\section*{Response of the barrier-collapse voltage in a two-layer tunnel stack}

\subsection*{Question}

Electrons are injected through 1.5 nm of SiO$_2$ at the cathode (layer 1) followed by 5 nm of Si$_3$N$_4$ (layer 2). We treat this as a model stack with assumed relative permittivities $\varepsilon_1=4$ and $\varepsilon_2=8$, and assumed barriers $\varphi_1=3$ eV and $\varphi_2=2$ eV. The voltages below are those of the model.

At the barrier-collapse voltage $V_c$ the highest point of the layer-2 conduction band reaches the emitter Fermi level. In which direction, and by how much, does $V_c$ move if one of these changes is made and everything else is kept?

\begin{itemize}
\item[(a)] Layer 2 is thickened to 6 nm.
\item[(b)] Layer 1 is thickened to 2 nm.
\item[(c)] The permittivity $\varepsilon_2$ is raised to 12.
\item[(d)] The barrier $\varphi_2$ is lowered to 1.8 eV.
\item[(e)] The barrier $\varphi_1$ is raised to 3.2 eV.
\item[(f)] Layer 2 traps 0.05 electrons per nm$^2$ in a sheet 2.5 nm from the interface between the layers.
\end{itemize}

\subsection*{The result to use}

\textbf{Conventions.} The position $x$ runs from the emitter face into the stack, and energies are measured from the emitter Fermi level. The barrier $\varphi_i$ is the height of the conduction-band edge of layer $i$ above that level at zero field, with $\varphi_1>\varphi_2>0$. The elementary charge is $q>0$. The voltage $V>0$ is the potential drop across the two layers alone, with the far face positive. No potential drops inside the emitter, image forces are left out, and the layers are free of charge except in (f).

Let $F_i$ be the magnitude of the field in layer $i$. Continuity of the electric displacement and the sum of the two drops give
\begin{equation}
\varepsilon_1F_1=\varepsilon_2F_2,\qquad V=F_1d_1+F_2d_2 .
\end{equation}
The drop across layer 1 is therefore
\begin{equation}
V_1=F_1d_1=\frac{V}{1+r},\qquad r=\frac{\varepsilon_1d_2}{\varepsilon_2d_1}.
\end{equation}
The band edge in layer 2 is
\begin{equation}
E_2(x)=\varphi_2-qV_1-qF_2(x-d_1),\qquad d_1<x<d_1+d_2 .
\end{equation}
It falls with $x$, so its highest point lies at the interface with layer 1. That point reaches the Fermi level when $qV_1=\varphi_2$, which means
\begin{equation}
V_c=\frac{\varphi_2}{q}\left(1+\frac{\varepsilon_1d_2}{\varepsilon_2d_1}\right).
\end{equation}
For $V>V_c$ layer 2 lies wholly below the emitter Fermi level. At $V=V_c$ the edge of layer 1 still ends at $\varphi_1-\varphi_2>0$. An electron at the Fermi level, moving along $x$, then has to tunnel through the full thickness of layer 1 and through nothing else.

\subsection*{Prediction by reasoning}

Read $V_c$ as a sum of two drops. Layer 1 must carry exactly $\varphi_2/q$. This fixes its field, and displacement continuity then fixes the field in layer 2. The second drop is $r\varphi_2/q$.

\begin{itemize}
\item[(a)] \textbf{Up.} The required fields stay the same, but the field in layer 2 extends over a greater length. The layer-2 drop grows by the factor 6/5, and the layer-1 drop is unchanged.
\item[(b)] \textbf{Down.} A thicker layer 1 collects the same drop $\varphi_2/q$ at a lower field. The field in layer 2 falls in proportion, so the layer-2 drop shrinks to 3/4.
\item[(c)] \textbf{Down.} The displacement is unchanged, and a higher permittivity turns it into a weaker field in layer 2. The layer-2 drop shrinks to 2/3.
\item[(d)] \textbf{Down.} Layer 1 needs a smaller drop, and the drop in layer 2 follows it. The whole of $V_c$ shrinks to 9/10.
\item[(e)] \textbf{No change.} The condition $qV_1=\varphi_2$ does not contain $\varphi_1$.
\item[(f)] \textbf{Up.} Trapped electrons strengthen the field between their sheet and the far face. That part of layer 2 takes an extra drop, while layer 1 still needs $\varphi_2/q$.
\end{itemize}

\subsection*{Calculation}

In the unchanged stack, layer 1 carries 2 V at collapse and layer 2 carries 3.33 V, so $V_c=5.33$ V. Changes (a) to (e) follow by putting the new value into the formula for $V_c$.

Change (f) needs one more term. Let the sheet hold $N$ electrons per area at a distance $s$ from the interface, and let $F_2'$ be the field magnitude beyond it. Gauss's law gives
\begin{equation}
\varepsilon_0\varepsilon_2\,(F_2'-F_2)=qN .
\end{equation}
The total drop is now $V=F_1d_1+F_2s+F_2'(d_2-s)$. At collapse $F_1$ and $F_2$ have their former values and both fields in layer 2 still lower the band edge with $x$, so the interface remains the highest point. Hence
\begin{equation}
V_c^{(N)}=V_c+\frac{qN(d_2-s)}{\varepsilon_0\varepsilon_2}.
\end{equation}

\begin{center}
\begin{tabular}{llll}
\hline
Change & Direction & New $V_c$ (V) & Shift (V)\\
\hline
(a) thicker layer 2 & up & 6 & $+$0.667\\
(b) thicker layer 1 & down & 4.50 & $-$0.833\\
(c) higher $\varepsilon_2$ & down & 4.22 & $-$1.11\\
(d) lower $\varphi_2$ & down & 4.80 & $-$0.533\\
(e) higher $\varphi_1$ & none & 5.33 & 0\\
(f) trapped electrons & up & 5.62 & $+$0.283\\
\hline
\end{tabular}
\end{center}

For small relative changes of the uncharged stack, differentiating $\ln V_c$ gives
\begin{equation}
\frac{dV_c}{V_c}=\frac{d\varphi_2}{\varphi_2}
+\frac{r}{1+r}\left(\frac{d\varepsilon_1}{\varepsilon_1}+\frac{dd_2}{d_2}
-\frac{d\varepsilon_2}{\varepsilon_2}-\frac{dd_1}{d_1}\right).
\end{equation}
Here $r/(1+r)=0.625$. One percent of $\varphi_2$ therefore shifts $V_c$ by one percent, while one percent of a thickness or permittivity shifts it by less. Scaling both thicknesses by the same factor leaves $V_c$ unchanged.

Scaling $\varphi_2$ is compared with scaling a thickness or a permittivity in the plot of $V_c$ for the uncharged stack, where one parameter at a time is multiplied by a factor and the others stay at $d_1=1.5$ nm, $d_2=5$ nm, $\varepsilon_1=4$, $\varepsilon_2=8$ and $\varphi_2=2$ eV. Around a factor of 1 the line for $\varphi_2$ is the steepest, and the line for $d_2$ or $\varepsilon_1$ rises more gently. The curve for $d_1$ or $\varepsilon_2$ falls and flattens as the factor grows, so a reduction of either shifts $V_c$ more than an equal relative increase.

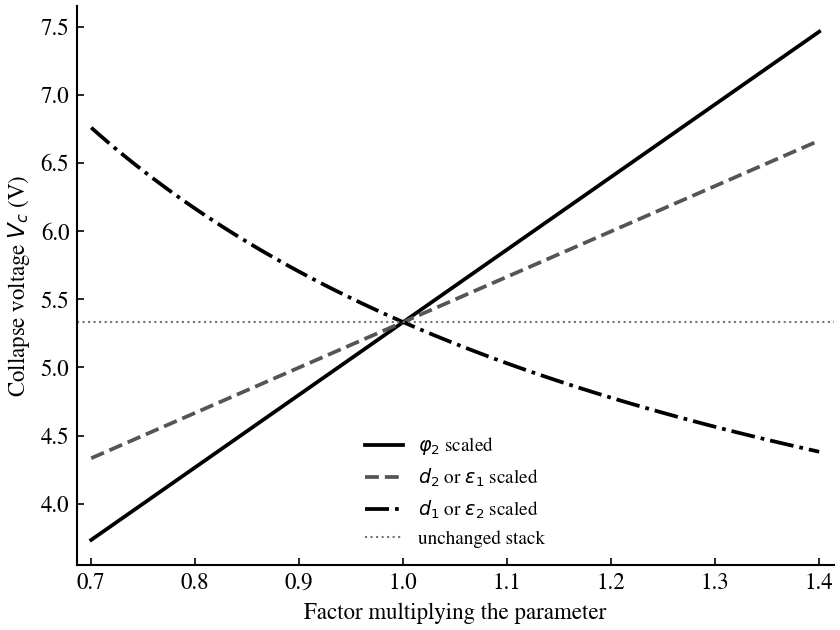

\subsection*{Does a lower collapse voltage mean an easier barrier?}

Change (b) lowers $V_c$ but leaves a thicker layer to tunnel through. To weigh this, take the WKB transmission factor $e^{-B}$ for an electron at the Fermi level moving along $x$, with an assumed effective mass $m=0.5\,m_e$ in layer 1, where $m_e$ is the free-electron mass. At collapse the barrier in layer 1 is $\varphi_1-\varphi_2x/d_1$, so
\begin{equation}
B=\frac{2\sqrt{2m}}{\hbar}\int_0^{d_1}\!\sqrt{\varphi_1-\varphi_2\frac{x}{d_1}}\;dx
=\frac{4d_1\sqrt{2m}}{3\hbar\varphi_2}\left[\varphi_1^{3/2}-(\varphi_1-\varphi_2)^{3/2}\right].
\end{equation}

The unchanged stack has $B=15.2$. Compare each changed stack at its own collapse voltage:

\begin{itemize}
\item Changes (a), (c) and (f) leave $B$ as it was, because they alter neither layer 1 nor the drop across it.
\item Change (b) raises $B$ to 20.3, in proportion to $d_1$. The factor $e^{-B}$ becomes smaller by a factor of 159.
\item Change (d) raises $B$ to 15.6, because a smaller drop across layer 1 leaves its band edge higher.
\item Change (e) raises $B$ to 16.0, although $V_c$ does not move.
\end{itemize}

The collapse voltage tells when layer 2 stops being a barrier at the Fermi level. The exponent $B$ tells how strongly layer 1 still blocks the electron at that voltage. Changes (b) and (d) lower the first and raise the second.